\section{Effective screening density in a compensated semiconductor}
\label{app:screening}

An ionized impurity in a partly frozen-out $n$-type semiconductor is screened by two kinds of charge: free electrons, whose density changes near the ion, and donors, whose occupation changes near the ion. This appendix derives the inverse screening length $q_0$ that results from both, expresses it through an effective density $n^*$, and separates $n^*$ from the density $N_I$ of charged scatterers.

\subsection{Premises and conventions}

SI units are used, $e>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the lattice. The electrostatic potential is $\phi$, so an electron has the potential energy $-e\phi$. Energies are counted from the conduction-band edge at $\phi=0$, and $\mu$ is the electron chemical potential on this scale. The premises are as follows.
\begin{enumerate}
\item The crystal contains $N_D$ donors and $N_A<N_D$ acceptors per volume, at random positions. Every acceptor holds an extra electron and keeps the charge $-e$. There are no holes.
\item A donor is either ionized, with charge $+e$, or neutral, with one bound electron. Different donors interact through the mean potential $\phi$ alone.
\item Free and bound electrons are in thermal equilibrium with each other at the temperature $T$, also in the static potential of an ion.
\item The potential varies slowly over the wavelength of a free electron and over the orbit of a bound one. It therefore shifts the local band edge and the local donor levels rigidly by $-e\phi(\mathbf r)$.
\item Densities are averages over donor positions, and the induced charge is kept to first order in $e\phi/k_{\mathrm B}T$.
\end{enumerate}
Free electrons are taken as nondegenerate from Eq.~(\ref{eq:boltz}) onwards. The results before that equation do not need this condition.

\subsection{Linear response and the screening length}

Let $n(\mu)$ and $N_D^+(\mu)$ be the densities of free electrons and ionized donors in the homogeneous crystal at fixed $T$, $N_D$ and $N_A$. Neutrality without a perturbing ion reads
\begin{equation}
N_D^+(\mu)-n(\mu)-N_A=0 .
\label{eq:neutral}
\end{equation}
Now place a static point charge $Ze$, with $Z=\pm1$, at the origin. In equilibrium the electrochemical potential remains equal to $\mu$ throughout the crystal. All local electron levels are shifted by $-e\phi(\mathbf r)$, so their distance from the electrochemical potential changes as if $\mu$ were replaced by $\mu+e\phi(\mathbf r)$. The charge density of the medium is then
\begin{equation}
\rho(\mathbf r)=e\left[N_D^+(\mu+e\phi)-n(\mu+e\phi)-N_A\right].
\label{eq:rho}
\end{equation}
The term of zeroth order in $\phi$ vanishes by Eq.~(\ref{eq:neutral}). The term of first order is
\begin{equation}
\rho(\mathbf r)=-e^2\,\frac{\partial (n-N_D^+)}{\partial\mu}\,\phi(\mathbf r).
\label{eq:rholin}
\end{equation}
Poisson's equation, $-\varepsilon\nabla^2\phi=\rho+Ze\,\delta(\mathbf r)$, becomes
\begin{equation}
\nabla^2\phi-q_0^2\phi=-\frac{Ze}{\varepsilon}\,\delta(\mathbf r),
\qquad
q_0^2=\frac{e^2}{\varepsilon}\,\frac{\partial (n-N_D^+)}{\partial\mu}.
\label{eq:q0gen}
\end{equation}
A rise of $\mu$ adds free electrons and neutralizes donors, so both contributions to $q_0^2$ are positive.

The derivative in Eq.~(\ref{eq:q0gen}) has to be taken before neutrality is inserted. Equation~(\ref{eq:neutral}) fixes the value of $\mu$ at which the derivative is evaluated; it does not hold locally in the cloud around the ion, where the medium carries a net charge.

For $r>0$ and spherical symmetry, Eq.~(\ref{eq:q0gen}) reads $(r\phi)''=q_0^2\,(r\phi)$. Its solution that vanishes at large $r$ is $\phi=A\,\mathrm e^{-q_0r}/r$. By Gauss's law, the flux $-4\pi r^2\varepsilon\,\phi'(r)$ must tend to $Ze$ as $r\to0$, because the induced charge inside a small sphere tends to zero with its radius. This gives $A=Ze/(4\pi\varepsilon)$ and
\begin{equation}
\phi(r)=\frac{Ze}{4\pi\varepsilon r}\,\mathrm e^{-q_0r}.
\label{eq:yukawa}
\end{equation}
The total induced charge follows from $\rho=-\varepsilon q_0^2\phi$:
\begin{equation}
\int\rho\,\mathrm d^3r=-Ze\,q_0^2\int_0^\infty r\,\mathrm e^{-q_0r}\,\mathrm dr=-Ze .
\label{eq:sum}
\end{equation}
The cloud thus compensates the ion completely.

\subsection{Response of the donors}

Let the bound electron have states $i$ with energies $\epsilon_i$, spin included. With $z_1=\sum_i\mathrm e^{-\epsilon_i/k_{\mathrm B}T}$, the grand partition function of one donor is $1+z_1\mathrm e^{\mu/k_{\mathrm B}T}$, where the first term belongs to the ionized state. The density of ionized donors is therefore
\begin{equation}
N_D^+=\frac{N_D}{1+z_1\mathrm e^{\mu/k_{\mathrm B}T}} .
\label{eq:ndplus}
\end{equation}
Differentiation gives
\begin{equation}
-\frac{\partial N_D^+}{\partial\mu}
=\frac{N_D}{k_{\mathrm B}T}\,
\frac{z_1\mathrm e^{\mu/k_{\mathrm B}T}}{\left(1+z_1\mathrm e^{\mu/k_{\mathrm B}T}\right)^2}
=\frac{N_D^+}{k_{\mathrm B}T}\left(1-\frac{N_D^+}{N_D}\right).
\label{eq:dresp}
\end{equation}
The last form no longer contains $z_1$. Level energies and degeneracies therefore affect the donor response through the value of $N_D^+$ and in no other way.

In terms of the probability $f=1-N_D^+/N_D$ that a donor is neutral, the response per donor is $f(1-f)/k_{\mathrm B}T$. It vanishes when all donors are ionized and when all are neutral, and it is largest at $f=1/2$. The product $f(1-f)$ is the variance of the electron number on one donor, since this number takes the values 0 and 1.

\subsection{The effective screening density}

For nondegenerate free electrons,
\begin{equation}
n=N_c\,\mathrm e^{\mu/k_{\mathrm B}T},\qquad
\frac{\partial n}{\partial\mu}=\frac{n}{k_{\mathrm B}T},\qquad
N_c=2\left(\frac{m_dk_{\mathrm B}T}{2\pi\hbar^2}\right)^{3/2},
\label{eq:boltz}
\end{equation}
where the density-of-states mass $m_d$ includes the number of equivalent valleys. Adding the responses of Eqs.~(\ref{eq:dresp}) and (\ref{eq:boltz}) in Eq.~(\ref{eq:q0gen}), and then inserting $N_D^+=n+N_A$ from Eq.~(\ref{eq:neutral}), yields
\begin{equation}
q_0^2=\frac{e^2n^*}{\varepsilon k_{\mathrm B}T},
\qquad
n^*=n+(n+N_A)\left(1-\frac{n+N_A}{N_D}\right).
\label{eq:nstar}
\end{equation}
This is the effective screening density. Since the two responses multiply the same potential, free electrons supply the fraction $n/n^*$ of the induced charge, and the changed donor occupation supplies the fraction $1-n/n^*$.

\subsection{Electron density and bounds on the result}

To evaluate $n^*$ from the composition, eliminate $\mu$ between Eqs.~(\ref{eq:ndplus}) and (\ref{eq:boltz}). The ratio of ionized to neutral donors is $\mathrm e^{-\mu/k_{\mathrm B}T}/z_1$. Multiplication by $n$ and use of neutrality give
\begin{equation}
\frac{n(n+N_A)}{N_D-N_A-n}=n_1,\qquad n_1=\frac{N_c}{z_1}.
\label{eq:mass}
\end{equation}
This is the quadratic equation $n^2+(N_A+n_1)n-n_1(N_D-N_A)=0$. The product of its roots is negative, so it has one positive root,
\begin{equation}
n=\frac12\left[\sqrt{(N_A+n_1)^2+4n_1(N_D-N_A)}-(N_A+n_1)\right].
\label{eq:root}
\end{equation}
For a single bound level of degeneracy $g$ at the energy $-E_D$, one has $z_1=g\,\mathrm e^{E_D/k_{\mathrm B}T}$ and
\begin{equation}
n_1=\frac{N_c}{g}\,\mathrm e^{-E_D/k_{\mathrm B}T}.
\label{eq:n1}
\end{equation}
The left side of Eq.~(\ref{eq:mass}) rises with $n$, so $n$ rises with $n_1$. For $N_A>0$ it runs from 0 at $n_1\to0$ to $N_D-N_A$ at $n_1\to\infty$.

Define the compensation $K=N_A/N_D$. At fixed composition, Eq.~(\ref{eq:nstar}) gives
\begin{equation}
\frac{\mathrm dn^*}{\mathrm dn}=2\left(1-\frac{n+N_A}{N_D}\right)>0 ,
\label{eq:slope}
\end{equation}
because some donors are neutral at any finite $n_1$. The effective density therefore lies between its two end values,
\begin{equation}
K(1-K)N_D<n^*<(1-K)N_D .
\label{eq:bounds}
\end{equation}
At the upper end all donors are ionized and $n^*=n$. At the lower end $n$ vanishes, yet $n^*$ does not: electrons can still be redistributed among the donors. The two ends differ by the factor $1/K$. For $K=1/2$ the effective density changes by less than a factor of 2 over the whole range from freeze-out to full ionization. Without acceptors, $n^*=2n-n^2/N_D$, which tends to $2n$ at weak ionization.

\subsection{Density of scatterers}

The density $n^*$ fixes the range of each ion's potential. The strength of scattering also depends on how many ions there are. Ionized donors and acceptors both count, whatever their sign:
\begin{equation}
N_I=N_D^++N_A=n+2N_A .
\label{eq:ni}
\end{equation}
To see how the two densities enter, write the potential energy of an electron near one ion as $U=-e\phi$. Its Fourier transform follows from Eq.~(\ref{eq:yukawa}) after integration over angles:
\begin{equation}
U(q)=\int U(\mathbf r)\,\mathrm e^{-\mathrm i\mathbf q\cdot\mathbf r}\,\mathrm d^3r
=-\frac{Ze^2}{\varepsilon q}\int_0^\infty\mathrm e^{-q_0r}\sin(qr)\,\mathrm dr
=-\frac{Ze^2}{\varepsilon(q^2+q_0^2)} .
\label{eq:uq}
\end{equation}
Assume that the screened ions sit at uncorrelated, uniformly distributed positions $\mathbf R_j$ in a periodic volume $\Omega$. For an allowed $\mathbf q\neq0$, the average of $\mathrm e^{-\mathrm i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}$ vanishes when $i\neq j$. The squared magnitudes of the single-ion terms remain, and $Z^2=1$ for both signs of charge. The power spectrum of the total potential energy is
\begin{equation}
S(q)=\frac{\langle|U_{\mathrm{tot}}(\mathbf q)|^2\rangle}{\Omega}
=\frac{N_I\,e^4}{\varepsilon^2(q^2+q_0^2)^2} .
\label{eq:s}
\end{equation}
In the Born approximation, the rate of transitions with momentum transfer $\hbar\mathbf q$ within one valley is proportional to $S(q)$. For $q\to0$, insertion of Eq.~(\ref{eq:nstar}) gives
\begin{equation}
S(q\to0)=N_I\left(\frac{k_{\mathrm B}T}{n^*}\right)^2 .
\label{eq:s0}
\end{equation}
Replacing $n^*$ by $n$ would multiply this limit by $(n^*/n)^2$.

\subsection{Measure of the linear premise}

With the length $l=e^2/(4\pi\varepsilon k_{\mathrm B}T)$, Eq.~(\ref{eq:yukawa}) gives $e|\phi|/k_{\mathrm B}T=(l/r)\,\mathrm e^{-q_0r}$. This ratio exceeds 1 inside a core of radius $r_c$. The scaled radius $s_c=q_0r_c$ satisfies
\begin{equation}
s_c\,\mathrm e^{s_c}=q_0l .
\label{eq:core}
\end{equation}
By the integrand of Eq.~(\ref{eq:sum}), the core holds the fraction
\begin{equation}
w_c=\int_0^{s_c}s\,\mathrm e^{-s}\,\mathrm ds=1-(1+s_c)\,\mathrm e^{-s_c}
\label{eq:wc}
\end{equation}
of the linear screening charge. A small $w_c$ means that most of this charge lies where $e|\phi|<k_{\mathrm B}T$.

Equation~(\ref{eq:nstar}) also reads $q_0^2=4\pi l n^*$. Hence the number $n^*$ per volume, multiplied by the volume of a sphere of radius $1/q_0$, is
\begin{equation}
\nu^*=\frac{4\pi n^*}{3q_0^3}=\frac{1}{3q_0l} .
\label{eq:nu}
\end{equation}
At fixed composition with $N_A>0$, the lower bound in Eq.~(\ref{eq:bounds}) keeps $n^*$ finite as $T\to0$, while $l$ grows as $1/T$. Then $q_0l=(4\pi l^3n^*)^{1/2}$ grows without limit and $w_c$ tends to 1. The linear premise therefore fails in the limit $T\to0$.

\subsection{Illustration: $n$-type germanium with half compensation}

Consider a model of $n$-type Ge at 20 K with $K={}$0.5. The compiled static dielectric constant is 16.2 (300 K; Ioffe Institute), and the model assumes the same value at 20 K. Further assumed parameters are a donor density of 100 $\mu$m$^{-3}$ (1 $\mu$m$^{-3}$ equals $10^{12}$ cm$^{-3}$), a binding energy $E_D$ of 13 meV, a degeneracy $g$ of 2, and a density-of-states mass of 0.55 free-electron masses. The acceptor density is then 50.0 $\mu$m$^{-3}$.

Equation~(\ref{eq:n1}) gives $n_1={}$46.7 $\mu$m$^{-3}$, and Eq.~(\ref{eq:root}) gives a free-electron density $n$ of 20.0 $\mu$m$^{-3}$. The density of ionized donors is 70.0 $\mu$m$^{-3}$. From Eqs.~(\ref{eq:nstar}) and (\ref{eq:ni}),
\begin{center}
\begin{tabular}{ll}
effective screening density $n^*$ & 41.0 $\mu$m$^{-3}$\\
density of charged scatterers $N_I$ & 120 $\mu$m$^{-3}$\\
screening length $1/q_0$ & 194 nm\\
screening length with $n$ in place of $n^*$ & 278 nm
\end{tabular}
\end{center}
Free electrons supply the fraction 0.488 of the screening charge, and donors supply the fraction 0.512. With $n$ in place of $n^*$, the limit $S(q\to0)$ would be too large by the factor 4.20.

The bounds of Eq.~(\ref{eq:bounds}) keep $n^*$ finite while the free electrons freeze out, as the plot of $n^*$ and $n$ against temperature shows for this model, with $K={}$0.5, $N_D={}$100 $\mu$m$^{-3}$, $E_D={}$13 meV, $g={}$2 and a density-of-states mass of 0.55 free-electron masses held fixed. On cooling, $n$ falls towards zero, whereas $n^*$ levels off at the lower bound; on warming, the two curves merge at the upper bound. The gap between them is the contribution of the donors.

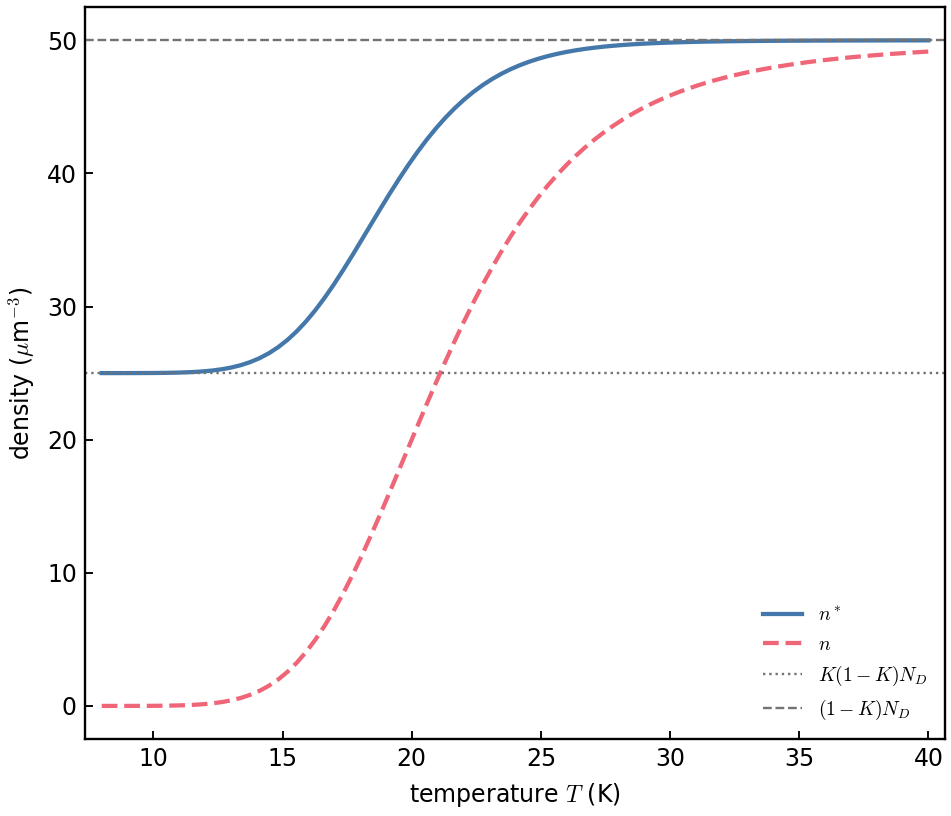

Nondegeneracy and the linear premise can be checked with the same numbers. The reduced chemical potential $\mu/k_{\mathrm B}T$ is −9.08. The Fermi--Dirac series for $\partial n/\partial\mu$ alternates with decreasing terms, so the fractional error of the nondegenerate response is below $\mathrm e^{\mu/k_{\mathrm B}T}/\sqrt2$, or 80.3 parts per million. The core of Eq.~(\ref{eq:core}) has a radius of 41.6 nm and holds the fraction 0.0200 of the linear screening charge. The number $\nu^*$ is 1.25. It lies between 1 and 2. By premise 5, the smooth cloud describes an average over donor positions. Under the stated premises, the model gives an inverse screening length $q_0$ of 5.15 $\mu$m$^{-1}$.